\section*{Bow of a thinned wafer from its grinding-damage layer}

A stressed damaged layer on one face of a free wafer bends the wafer into a shallow spherical cap. For a layer of thickness $t_d$ and mean equibiaxial stress $s$ on a wafer of thickness $h$ and diameter $D$, the bow is
\begin{equation}
B_0=\frac{3(1-\nu)\,|s|\,t_d\,D^2}{4E\,h^2},
\qquad t_d\ll h,
\label{eq:result}
\end{equation}
when the deflection is small in the sense derived below. Here $E$ is Young's modulus and $\nu$ is Poisson's ratio. For a (001) silicon wafer, $E/(1-\nu)$ is replaced by the biaxial modulus $M$ of equation \eqref{eq:M}.

\subsection*{Premises and conventions}

\begin{enumerate}
\item The wafer is a circular disc with $h\ll D$. The thickness $h$ includes the damaged layer. Before the damage the wafer is flat and free of stress.
\item Damage lies on one face and is laterally uniform. The damaged layer has the elastic constants of the bulk.
\item The wafer carries no external load: gravity, chuck and tape are absent.
\item The material is linearly elastic. Straight normals stay straight and normal to the middle surface, and $\sigma_{zz}=0$.
\item The material is isotropic, or it is a cubic crystal with its cube axes along $x$, $y$ and $z$.
\end{enumerate}

The $z$ axis points towards the damaged face, and $z=0$ is the middle surface. The layer fills $h/2-t_d<z<h/2$. Tensile stress is positive. The deflection $w$ is positive along $+z$. Bow is the distance of the centre of the middle surface from the plane through its rim, taken as a magnitude.

Let $s(z)$ be the stress in the layer while the wafer is held flat at its original lateral size. It is zero outside the layer and has one sign inside it. Its mean over the layer is $s$, so the force per unit length is
\begin{equation}
f=\int_{-h/2}^{h/2}s(z)\,dz=s\,t_d .
\label{eq:f}
\end{equation}

\subsection*{Step 1: the biaxial modulus}

Impose equal in-plane strains $\varepsilon_{xx}=\varepsilon_{yy}=\varepsilon$ without shear on a cubic crystal. The condition $\sigma_{zz}=C_{11}\varepsilon_{zz}+2C_{12}\varepsilon=0$ gives $\varepsilon_{zz}=-2C_{12}\varepsilon/C_{11}$. The in-plane stress is then
\begin{equation}
\sigma=(C_{11}+C_{12})\varepsilon+C_{12}\varepsilon_{zz}=M\varepsilon,
\qquad
M=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}} .
\label{eq:M}
\end{equation}
For an isotropic solid, Hooke's law gives $\varepsilon=(1-\nu)\sigma/E$, hence $M=E/(1-\nu)$. In both cases the stress is the same in every in-plane direction.

\subsection*{Step 2: strain and stress in the bent wafer}

Layer and load-free rim treat all in-plane directions alike, so we try a cap of uniform curvature $\kappa$ and a uniform middle-surface strain $\varepsilon_0$:
\begin{equation}
w=\tfrac12\kappa(x^2+y^2),\qquad
\varepsilon(z)=\varepsilon_0-\kappa z .
\label{eq:strain}
\end{equation}
The second relation follows from premise 4: a normal tilted by the slope $\partial w/\partial x$ shifts a point at height $z$ by $-z\,\partial w/\partial x$, and differentiation gives the strain $-z\,\partial^2w/\partial x^2=-\kappa z$. The stress is the elastic response plus the stress already present in the flat state:
\begin{equation}
\sigma(z)=M(\varepsilon_0-\kappa z)+s(z).
\label{eq:stress}
\end{equation}

\subsection*{Step 3: force and moment balance}

The force and moment per unit length are uniform in this state. The free rim requires both to vanish, so they vanish everywhere, and the plate equilibrium equations hold. Stresses that remain at the rim have no resultant force or moment; by Saint-Venant's principle they disturb a strip of width of order $h$, which premise 1 lets us neglect.

The force balance is
\begin{equation}
\int_{-h/2}^{h/2}\sigma\,dz=Mh\varepsilon_0+f=0
\quad\Rightarrow\quad
\varepsilon_0=-\frac{f}{Mh}.
\label{eq:force}
\end{equation}
For the moment, let $\delta$ be the depth of the centroid of $s(z)$ below the damaged face. Since $s(z)$ has one sign, $0\le\delta\le t_d$. The layer contributes the moment $f(h/2-\delta)$, and the term in $\varepsilon_0$ integrates to zero. Hence
\begin{equation}
\int_{-h/2}^{h/2}\sigma z\,dz=-\frac{Mh^3}{12}\kappa+f\left(\frac h2-\delta\right)=0
\quad\Rightarrow\quad
\kappa=\frac{6f}{Mh^2}\left(1-\frac{2\delta}{h}\right).
\label{eq:moment}
\end{equation}
The bracket lies between $1-2t_d/h$ and 1. For $t_d\ll h$ it is replaced by 1:
\begin{equation}
\kappa_0=\frac{6\,s\,t_d}{Mh^2}.
\label{eq:stoney}
\end{equation}
This is Stoney's relation. A compressive layer has $s<0$ and gives $\kappa_0<0$: the centre moves towards the damaged side, so the damaged face is convex. A tensile layer makes it concave.

\subsection*{Step 4: from curvature to bow}

At the rim $x^2+y^2=D^2/4$, so equation \eqref{eq:strain} gives a height difference $|\kappa_0|D^2/8$ between rim and centre. Therefore
\begin{equation}
B_0=\frac{|\kappa_0|D^2}{8}=\frac{3\,|s|\,t_d\,D^2}{4Mh^2}.
\label{eq:bow}
\end{equation}
With $M=E/(1-\nu)$ this is equation \eqref{eq:result}. If thinning leaves $s\,t_d$, $D$ and $M$ unchanged, the bow grows as $1/h^2$: half the thickness gives four times the bow. One factor $h$ in the numerator comes from the lever arm of the layer, and $h^3$ in the denominator comes from the bending stiffness.

\subsection*{Which stress is meant by $s$}

Release from the flat state relaxes part of the layer stress. For a uniform layer, $\delta=t_d/2$. Averaging equation \eqref{eq:stress} over the layer gives the mean stress in the free wafer,
\begin{equation}
\bar\sigma_d=s\left[1-\frac{t_d}{h}-\frac{3t_d(h-t_d)^2}{h^3}\right]
=s\left[1-\frac{4t_d}{h}+O\!\left(\frac{t_d^2}{h^2}\right)\right].
\label{eq:relax}
\end{equation}
Using $\bar\sigma_d$ in place of $s$ changes the bow at relative order $t_d/h$, the order already dropped in equation \eqref{eq:stoney}.

\subsection*{How small the deflection must be}

A flat disc cannot become a spherical cap without stretching its middle surface. We estimate the effect within the family of spherical shapes, for slopes much less than 1. Let $R=D/2$ and $r^2=x^2+y^2$, and let $e_{xx}$, $e_{yy}$ and $\gamma_{xy}$ be the middle-surface strains beyond $\varepsilon_0$. Including the quadratic slope terms, such as $\frac12(\partial w/\partial x)^2$ in $e_{xx}$, and eliminating the in-plane displacements gives
\begin{equation}
\frac{\partial^2e_{xx}}{\partial y^2}+\frac{\partial^2e_{yy}}{\partial x^2}-\frac{\partial^2\gamma_{xy}}{\partial x\,\partial y}
=\left(\frac{\partial^2w}{\partial x\,\partial y}\right)^2-\frac{\partial^2w}{\partial x^2}\frac{\partial^2w}{\partial y^2}=-\kappa^2 .
\label{eq:compat}
\end{equation}
Write the associated stresses as $\sigma_{xx}=\partial^2F/\partial y^2$, $\sigma_{yy}=\partial^2F/\partial x^2$ and $\sigma_{xy}=-\partial^2F/\partial x\,\partial y$, which satisfies in-plane equilibrium. With the compliances
\begin{equation}
S_{11}=\frac{C_{11}+C_{12}}{(C_{11}-C_{12})(C_{11}+2C_{12})},\quad
S_{12}=\frac{-C_{12}}{(C_{11}-C_{12})(C_{11}+2C_{12})},\quad
S_{44}=\frac1{C_{44}},
\end{equation}
equation \eqref{eq:compat} becomes
\begin{equation}
S_{11}\left(\frac{\partial^4F}{\partial x^4}+\frac{\partial^4F}{\partial y^4}\right)+(2S_{12}+S_{44})\frac{\partial^4F}{\partial x^2\partial y^2}=-\kappa^2 .
\end{equation}
A free rim requires $F=\partial F/\partial r=0$ at $r=R$. Substitution confirms the solution
\begin{equation}
F=-\frac{Y\kappa^2}{64}(R^2-r^2)^2,\qquad
\frac1Y=\frac{6S_{11}+2S_{12}+S_{44}}{8}.
\end{equation}
For an isotropic solid $Y=E$. The stretching energy is $\frac h2\int(\sigma_{xx}e_{xx}+\sigma_{yy}e_{yy}+\sigma_{xy}\gamma_{xy})\,dA$. Two integrations by parts, whose rim terms vanish, turn it into
\begin{equation}
U_s=-\frac{h\kappa^2}{2}\int F\,dA=\frac{\pi hY\kappa^4R^6}{384}.
\end{equation}
The cross terms between these strains and the uniform strain and layer stress cancel by equation \eqref{eq:force}. Bending adds $M\kappa^2h^3/12$ per unit area, and the layer stress adds $-2\kappa\int s(z)\,z\,dz=-fh\kappa$ for $t_d\ll h$. Apart from a constant, the energy per unit area is
\begin{equation}
u(\kappa)=\frac{Mh^3\kappa^2}{12}-fh\kappa+\frac{YhR^4\kappa^4}{384}.
\end{equation}
Setting $du/d\kappa=0$ and using $B=|\kappa|R^2/2$ yields
\begin{equation}
B\left[1+\frac{Y}{4M}\frac{B^2}{h^2}\right]=B_0 .
\label{eq:stretch}
\end{equation}
Thus $B\le B_0$, and the relative reduction satisfies
\begin{equation}
\frac{B_0-B}{B_0}\le q,\qquad q=\frac{Y}{4M}\frac{B_0^2}{h^2}.
\label{eq:q}
\end{equation}
Small deflection means $q\ll1$. At fixed $s\,t_d$ and $D$, $q$ grows as $1/h^6$, so thinning uses up the small-deflection range faster than it increases the bow.

\subsection*{Illustration: a thinned silicon wafer}

Take a (001) silicon wafer with $D=200$ mm, thinned to $h=300$ µm. The coarse-ground face is modelled by a uniform layer with assumed thickness $t_d=5$ µm and assumed flat-state stress $s=-10$ MPa. The compiled elastic constants (Oses 2018, temperature not stated) are $C_{11}=165.64$ GPa, $C_{12}=63.94$ GPa and $C_{44}=79.51$ GPa.

Equation \eqref{eq:M} gives $M=180$ GPa. The force per unit length has magnitude $|s|t_d=50$ N/m, and the radius of curvature is $1/|\kappa_0|=54.1$ m. Equation \eqref{eq:bow} then gives
\begin{equation}
B_0=92.5\ \text{µm},
\end{equation}
with the damaged face convex because $s<0$.

Both approximations can be checked with the same inputs. The thickness ratio is $t_d/h=0.0167$. Keeping the bracket of equation \eqref{eq:moment} with $\delta=t_d/2$ gives a bow of 90.9 µm. For stretching, $Y=147$ GPa and $q=0.0194$; equation \eqref{eq:stretch} changes $B_0$ to 90.8 µm. These bows belong to the model layer, since they depend on its assumed $s$ and $t_d$.

The wafer thickness $h$ is varied in the plot of the bow, with $D=200$ mm, $t_d=5$ µm and $s=-10$ MPa held fixed; one curve is $B_0$ from equation \eqref{eq:bow}, the other $B$ from equation \eqref{eq:stretch}, estimated within the family of spherical shapes. The curves nearly coincide for thick wafers and separate on thinning, where stretching holds $B$ increasingly below the $1/h^2$ growth of $B_0$.

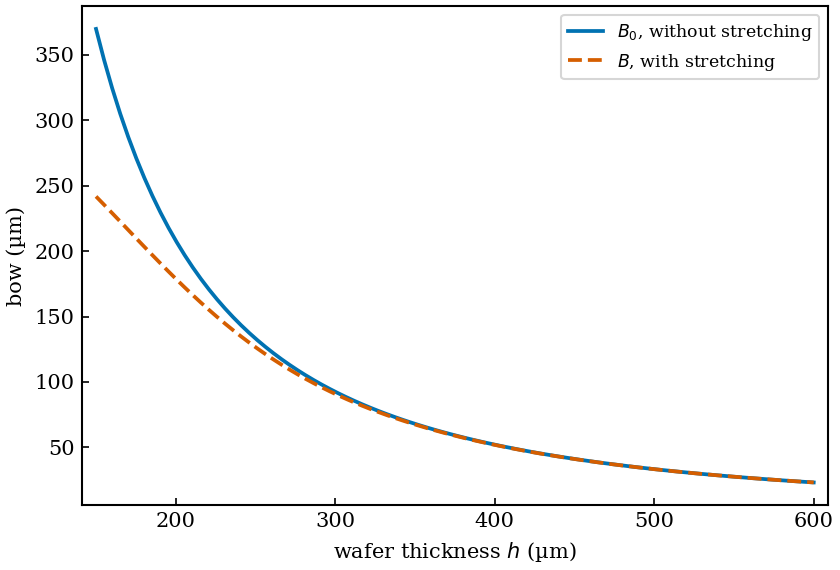

